Diffusivity of an E-centre with exchange and reorientation

1. Premises

By an E-centre I mean a substitutional dopant atom bound to a vacancy on one of its four nearest-neighbour sites in the diamond lattice. I describe its motion with five premises.

(P1) The host is an infinite, rigid diamond lattice with cubic cell edge a, at uniform temperature and with no applied force. It holds a single pair in a fixed charge state.

(P2) The pair neither dissociates nor recombines. The diffusivity I derive is therefore that of a dopant which is paired throughout its motion.

(P3) Exchange: at rate w_e the dopant jumps into the vacancy, and the vacancy takes the site that the dopant has left.

(P4) Reorientation: the dopant stays in place while the vacancy moves to another of the dopant's four neighbour sites. The rate is w_r to each of the other three bonds, so the total reorientation rate is 3w_r.

(P5) Both kinds of event are instantaneous and occur as independent Poisson processes with constant rates. The pair has no memory of earlier events.

I write X(t) for the displacement of the dopant since t = 0, and ⟨…⟩ for the average over histories. I define the diffusivity by

d = lim (t → ∞) ⟨|X|²⟩/(6t).  (1)

2. Bond geometry

The diamond lattice consists of two face-centred cubic sublattices, A and B, with B shifted from A by (a/4)(1, 1, 1). The four bonds leaving an A site are

b₁ = (a/4)(1, 1, 1),
b₂ = (a/4)(1, −1, −1),
b₃ = (a/4)(−1, 1, −1),
b₄ = (a/4)(−1, −1, 1).

The bonds leaving a B site are their negatives. I label bonds with i, j, k, l and Cartesian components with m, n. From the components, each bond has the squared length b² = 3a²/16, two different bonds of one site have the scalar product −a²/16, and

Σᵢ bᵢ = 0,  Σᵢ (bᵢ)ₘ(bᵢ)ₙ = (a²/4)δₘₙ.  (2)

The second identity holds because each of the four terms is a²/16 when m = n, whereas two terms are positive and two negative when m ≠ n.

Let ρ be the vector from the dopant to the vacancy. It takes eight distinct values: +bᵢ when the dopant is on A, and −bᵢ when it is on B. Thus ρ fixes both the sublattice and the occupied bond, and the pair (X, ρ) is a complete description of the state. The two events act on it as follows:

exchange: (X, ρ) → (X + ρ, −ρ), at rate w_e;
reorientation: (X, ρ) → (X, ρ′), at rate w_r for each ρ′.

Here ρ′ is any of the other three bonds of the dopant's present site, and Σ′ will denote the sum over these three. The four bonds of a site add to zero on either sublattice, so

Σ′ρ′ = −ρ,  Σ′(ρ′ − ρ) = −4ρ.  (3)

3. Master equation

Let P(X, ρ) be the probability of the state (X, ρ) at time t. This state is entered by exchange from (X + ρ, −ρ) and by reorientation from the three states (X, ρ′). It is left at the total rate w_e + 3w_r. By (P5), the balance of gain and loss is

∂P(X, ρ)/∂t = w_e[P(X + ρ, −ρ) − P(X, ρ)] + w_r Σ′[P(X, ρ′) − P(X, ρ)].  (4)

I start with X = 0 and with the eight values of ρ equally likely. When I sum (4) over X, the right side becomes a sum of differences between orientation probabilities. These differences vanish for the uniform distribution, which therefore persists. Averaging over the eight values with (2) gives, at every time,

⟨ρₘρₙ⟩ = (a²/16)δₘₙ.  (5)

To get an equation for the average of a function g(X, ρ), I multiply (4) by g, sum over all states, and relabel each gain term by the state from which the event starts:

d⟨g⟩/dt = w_e⟨g(X + ρ, −ρ) − g(X, ρ)⟩ + w_r⟨Σ′[g(X, ρ′) − g(X, ρ)]⟩.  (6)

Each event thus contributes its rate times the change that it makes in g. The sums converge for any polynomial g, because |X| is at most b times the number of exchanges, and that number has a Poisson distribution, all of whose moments are finite.

4. Moments of the displacement

I first take g = XₘXₙ. A reorientation leaves X unchanged and contributes nothing. An exchange changes g by

(Xₘ + ρₘ)(Xₙ + ρₙ) − XₘXₙ = Xₘρₙ + ρₘXₙ + ρₘρₙ.

With (5), equation (6) becomes

d⟨XₘXₙ⟩/dt = w_e[⟨Xₘρₙ⟩ + ⟨Xₙρₘ⟩ + (a²/16)δₘₙ].  (7)

The right side contains the correlation between the displacement so far and the present position of the vacancy, so I next take g = Xₘρₙ. An exchange changes this by

(Xₘ + ρₘ)(−ρₙ) − Xₘρₙ = −2Xₘρₙ − ρₘρₙ.

By (3), the changes made by the three reorientations add up to −4Xₘρₙ. Inserting both results in (6) gives

d⟨Xₘρₙ⟩/dt = −λ⟨Xₘρₙ⟩ − w_e(a²/16)δₘₙ,  (8)

where I have defined the relaxation rate

λ = 2w_e + 4w_r.  (9)

No further moment appears, so (7) and (8) form a closed set. All components of ⟨Xₘρₙ⟩ start at zero. Those with m ≠ n have no source and stay zero, and the three with m = n obey the same equation. I can therefore write ⟨Xₘρₙ⟩ = C(t)δₘₙ. Multiplying (8) by exp(λt) and integrating from 0 to t gives

C(t) = −[a²w_e/(16λ)][1 − exp(−λt)].  (10)

For w_e > 0 this is negative at all t > 0: on average the vacancy lies on the side from which the dopant has come.

By (7), the second moment is then diagonal as well, ⟨XₘXₙ⟩ = M(t)δₘₙ, with

dM/dt = w_e[2C + a²/16]
= (a²w_e/16)[1 − 2w_e/λ + (2w_e/λ)exp(−λt)].

From (9), 1 − 2w_e/λ = 4w_r/λ. Integrating with M(0) = 0, I obtain

M(t) = [a²w_e w_r/(4λ)]t + [a²w_e²/(8λ²)][1 − exp(−λt)].  (11)

The spreading is isotropic, since the tensor ⟨XₘXₙ⟩ is a multiple of the unit tensor, and its trace is ⟨|X|²⟩ = 3M.

5. The diffusivity and its limits

The second term of (11) is bounded and drops out of the limit (1). The first gives d = lim M/(2t) = a²w_e w_r/(8λ). With λ = 2(w_e + 2w_r), the result under (P1) to (P5) is

d = a²w_e w_r/[16(w_e + 2w_r)].  (12)

In terms of d, the mean square displacement at any time is

⟨|X|²⟩ = 6dt + (2b²w_e²/λ²)[1 − exp(−λt)].  (13)

The displacement of the vacancy differs from that of the dopant by ρ(t) − ρ(0), a vector of length at most 2b. By the triangle inequality their root-mean-square displacements differ by at most 2b, so (12) is also the diffusivity of the vacancy and of the pair as a whole.

For exchange alone I put w_r = 0. Then d = 0 and λ = 2w_e, and (13) reduces to

⟨|X|²⟩ = (b²/2)[1 − exp(−2w_e t)].  (14)

The dopant shuttles between the two ends of one bond. At long times it is at its starting site or at distance b with equal probability, which gives the plateau b²/2. Exchange alone produces no long-range motion, however fast it is. Reorientation alone produces none either: for w_e = 0 the dopant never jumps, and (13) vanishes at all times.

When both rates are positive, I can invert (12):

1/d = (16/a²)(1/w_r + 2/w_e).  (15)

Both terms are positive, so d lies below each of the two values

a²w_r/16, which it approaches for w_e ≫ w_r,
a²w_e/32, which it approaches for w_r ≫ w_e.

In the first limit reorientation controls the motion and the exchange rate drops out. In the second limit exchange controls it, and the value a²w_e/32 = w_e b²/6 is that of a walk of independent steps of length b taken at rate w_e.

The plot below shows d from (12) and its two bounds, in units of a²w_r/16, as w_e is varied at fixed a and w_r. The diffusivity follows the exchange bound for slow exchange and levels off at the reorientation bound for fast exchange; the bounds cross at w_e = 2w_r, where d is half of either. The vertical line marks the model antimony–vacancy pair of section 9, which at w_e/w_r = 11.3 lies on the side controlled by reorientation.

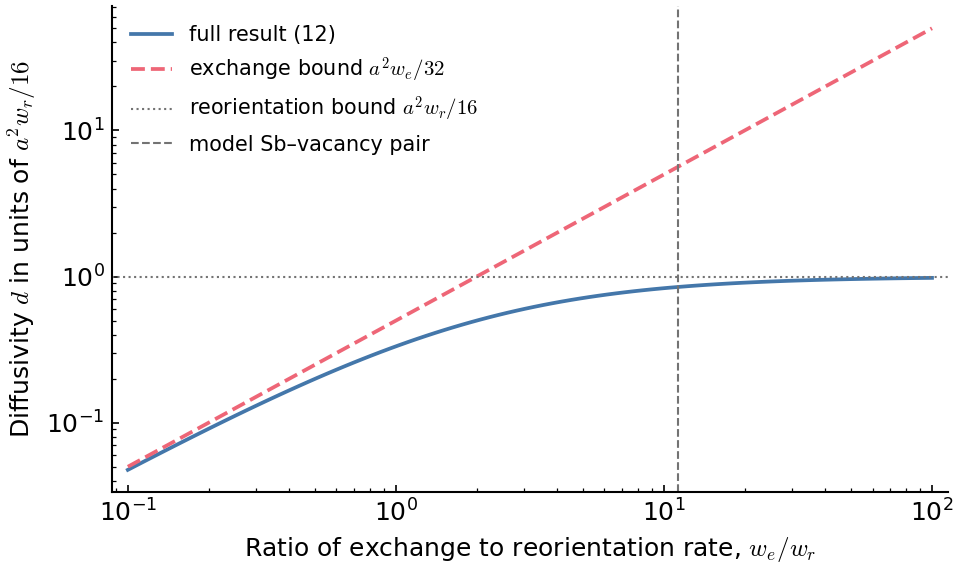

6. The correlation factor

I now derive (12) a second way, from the sequence of dopant jumps, taking both rates positive. Let p be the probability that the next exchange uses the bond on which the vacancy now sits, and q the probability that it uses one specified other bond. The four bonds are equivalent, so p + 3q = 1.

The next event is an exchange with probability w_e/(w_e + 3w_r). Otherwise it is a reorientation, after which the original bond is one of the other three and is used with probability q. Hence

p = (w_e + 3w_r q)/(w_e + 3w_r).

Substituting 3q = 1 − p gives p(w_e + 4w_r) = w_e + w_r, and so

p = (w_e + w_r)/(w_e + 4w_r),  q = w_r/(w_e + 4w_r).  (16)

Just after the dopant has made a jump J, the vacancy is at ρ = −J. The next jump is ρ with probability p and each ρ′ with probability q, so p is the probability that a jump is undone by its successor. By (3), the mean of the next jump is

pρ + qΣ′ρ′ = (p − q)ρ = κJ,  with κ = −w_e/(w_e + 4w_r).  (17)

The orientation after a jump is fixed by that jump, so by (P5) I can apply (17) repeatedly. The mean of the jump s steps later is κˢJ, and its mean scalar product with J is κˢb². Among N jumps there are N − s pairs separated by s steps. The mean square of the sum of N jumps is therefore

b²[N + 2Σₛ (N − s)κˢ],  s = 1, …, N − 1.

I define the correlation factor f as the limit of this quantity divided by Nb². Since |κ| < 1, the geometric series converges, and

f = 1 + 2κ/(1 − κ) = (1 + κ)/(1 − κ) = 2w_r/(w_e + 2w_r).  (18)

The exchange rate is the same in every orientation, so N/t tends to w_e by the law of large numbers. Then

d = f w_e b²/6 = (a²w_e/32) · 2w_r/(w_e + 2w_r),

which is (12) again. For fast exchange f falls as 2w_r/w_e, and this cancels the rise in the number of jumps.

The factor f also measures which rate controls the motion. Logarithmic differentiation of (12) gives

∂ln d/∂ln w_e = f,  ∂ln d/∂ln w_r = 1 − f.  (19)

7. Reorientation built from vacancy jumps

The four neighbours of the dopant lie on one sublattice, so no single nearest-neighbour jump of the vacancy connects two of them. To express w_r through such jumps, I replace (P4) by a more detailed premise.

(P4′) The vacancy makes nearest-neighbour jumps within the first three neighbour shells of the dopant, and the pair counts as bound in all three. The rates per bond are w₁₂ from the first shell to the second, w₂₁ for the reverse jump, w₂₃ from the second shell to the third, and w₃₂ for its reverse. Jumps beyond the third shell are forbidden. All these jumps obey (P5), and exchange requires the vacancy to be in the first shell.

I put the dopant at the origin on sublattice A; the case of B follows by inversion. With i, j, k all different, the shells are

first: 4 sites bᵢ, at squared distance 3a²/16;
second: 12 sites bᵢ − bⱼ, at squared distance 8a²/16;
third: 12 sites bᵢ − bⱼ + bₖ, at squared distance 11a²/16.

The third shell has 12 sites because interchanging i and k gives the same site.

The neighbours of the second-shell site bᵢ − bⱼ are found by adding a bond vector. Adding bⱼ gives the first-shell site bᵢ. Adding bᵢ gives a site at squared distance 19a²/16, which is forbidden. The remaining two choices give third-shell sites. A second-shell site thus touches a single first-shell site, and the vacancy cannot reorient without reaching the third shell.

The neighbours of the third-shell site bᵢ − bⱼ + bₖ are found by subtracting a bond vector. Subtracting bₖ or bᵢ gives the second-shell sites bᵢ − bⱼ and bₖ − bⱼ. The other two choices give forbidden sites, at squared distances 16a²/16 and 24a²/16. A shortest reorientation path is therefore

bᵢ → bᵢ − bⱼ → bᵢ − bⱼ + bₖ → bₖ − bⱼ → bₖ,

which forms a six-membered ring together with the dopant. The index j stays the same during an excursion from the first shell, so the excursion can end on any of the three first-shell sites other than bⱼ.

Let z be the probability that a vacancy at bᵢ − bⱼ first re-enters the first shell at a specified site bₖ, with k different from i and j. By symmetry it re-enters at the remaining site bₗ with the same probability, and at bᵢ with probability 1 − 2z.

I resolve z according to the first jump, whose total rate is w₂₁ + 2w₂₃. The jump back to bᵢ contributes nothing. From either third-shell site the vacancy returns to bᵢ − bⱼ with probability 1/2, and then has the chance z again. Otherwise it goes on to bₖ − bⱼ, where its chance is 1 − 2z, or, from the other third-shell site, to bₗ − bⱼ, where its chance is z. Hence

(w₂₁ + 2w₂₃)z = w₂₃[z/2 + (1 − 2z)/2] + w₂₃[z/2 + z/2].

The right side equals w₂₃(1 + z)/2, so z = w₂₃/(2w₂₁ + 3w₂₃). Two of the three exits from bᵢ can lead to a given bₖ, namely those with j ≠ k, and each is taken at rate w₁₂. The rate of reorientation to one given bond, per unit time spent in the first shell, is thus

w_r = 2w₁₂z = 2w₁₂w₂₃/(2w₂₁ + 3w₂₃).  (20)

The excursions also take time, during which the dopant is at rest. By detailed balance, a second-shell site has the stationary weight w₁₂/w₂₁ relative to a first-shell site, and a third-shell site has the weight w₁₂w₂₃/(w₂₁w₃₂). With 4, 12 and 12 sites, the fraction of time spent in the first shell is

η = 1/[1 + 3w₁₂/w₂₁ + 3w₁₂w₂₃/(w₂₁w₃₂)].  (21)

Now I time the motion with a clock that stops during each excursion. On this clock the process is that of (P3) to (P5), with w_r given by (20); excursions that return to their starting site change nothing. By the ergodic theorem for a finite Markov chain, the ratio of the clock reading to the true time tends to η. The diffusivity in true time under (P4′) is therefore

d* = ηd,  (22)

with d given by (12) and (20). For w₂₃ → 0 at fixed w₁₂, w₂₁ and w₃₂, equation (20) gives w_r → 0, so a pair whose vacancy cannot reach the third shell does not diffuse.

8. Thermally activated rates

I assume Arrhenius rates with one common prefactor ν, and I write β = 1/(k_B T). Energies are measured from the pair with the vacancy in the first shell. The second and third shells lie at E₂ and E₃. The saddle points for exchange, for the jump between shells 1 and 2, and for the jump between shells 2 and 3 lie at S_e, S₁₂ and S₂₃. Each barrier is the saddle energy minus the energy of the starting site:

w_e = ν exp(−βS_e),
w₁₂ = ν exp(−βS₁₂),  w₂₁ = ν exp[−β(S₁₂ − E₂)],
w₂₃ = ν exp[−β(S₂₃ − E₂)],  w₃₂ = ν exp[−β(S₂₃ − E₃)].  (23)

Inverting (20) and inserting these rates gives

1/w_r = w₂₁/(w₁₂w₂₃) + 3/(2w₁₂) = [exp(βS₂₃) + (3/2)exp(βS₁₂)]/ν.

With (15), this yields

d = (a²ν/16)/[2exp(βS_e) + (3/2)exp(βS₁₂) + exp(βS₂₃)].  (24)

The site energies have cancelled from d. They enter d* through η = 1/[1 + 3exp(−βE₂) + 3exp(−βE₃)].

I take a, ν and all energies to be independent of temperature, and define the activation energy of d as E_d = −∂ln d/∂β. Differentiating (24) gives

E_d = x_e S_e + x₁₂S₁₂ + x₂₃S₂₃,  (25)

where x_e, x₁₂ and x₂₃ are the shares of the three terms in the bracket of (24). They add up to 1, and comparison with (15) and (18) shows that x_e = f.

9. Numerical illustration: a model antimony–vacancy pair in germanium

I take the temperature 700 °C, so that T = 973.15 K and k_B T = 0.0839 eV. For the model I assume a cell edge a = 0.57 nm, which makes the bond length b = 0.247 nm. I also assume that ν equals the transverse optical phonon frequency of germanium. The compiled wavenumber is 300.9 cm⁻¹ (300 K, Ioffe Institute), and multiplying it by the speed of light gives ν = 9.02 × 10¹² s⁻¹.

The assumed site energies are E₂ = 0.4 eV and E₃ = 0.5 eV. The assumed saddle energies are S_e = 0.8 eV, S₁₂ = 0.7 eV and S₂₃ = 1.0 eV. Because they rest on these assumptions, the following results are the model's and not measured properties of antimony in germanium.

From (23), the elementary rates are

w_e = 6.49 × 10⁸ s⁻¹,
w₁₂ = 2.14 × 10⁹ s⁻¹,
w₂₁ = 2.52 × 10¹¹ s⁻¹,
w₂₃ = 7.05 × 10⁹ s⁻¹,
w₃₂ = 2.32 × 10¹⁰ s⁻¹.

A vacancy that has stepped into the second shell re-enters at a specified new, accessible first-shell site with probability z = 0.0134. Equation (20) then gives w_r = 5.74 × 10⁷ s⁻¹, so that w_e/w_r = 11.3. By (16), an antimony jump is undone by the next one with probability p = 0.804. The mean cosine between successive jumps is κ = −0.739, and the correlation factor is f = 0.150.

Equation (12) gives

d = 9.90 × 10⁻⁹ cm²/s.

This lies below both bounds of section 5: the reorientation bound a²w_r/16 = 1.16 × 10⁻⁸ cm²/s and the exchange bound a²w_e/32 = 6.59 × 10⁻⁸ cm²/s. The shares in (25) are x_e = 0.150, x₁₂ = 0.0342 and x₂₃ = 0.816, giving E_d = 0.960 eV. The largest share belongs to the passage between the second and third shells. Making exchange infinitely fast at fixed w_r would multiply d by 1/(1 − f) = 1.18.

The vacancy spends the fraction η = 0.968 of the time in the first shell, so by (22) the diffusivity in true time is

d* = 9.58 × 10⁻⁹ cm²/s.

Over t = 0.001 s, which is 5.74 × 10⁴ times 1/w_r, the long-time root-mean-square displacement of the antimony atom in the bound pair is √(6d*t) = 75.8 nm. With the same exchange rate and no reorientation, (14) limits it to b/√2 = 0.175 nm.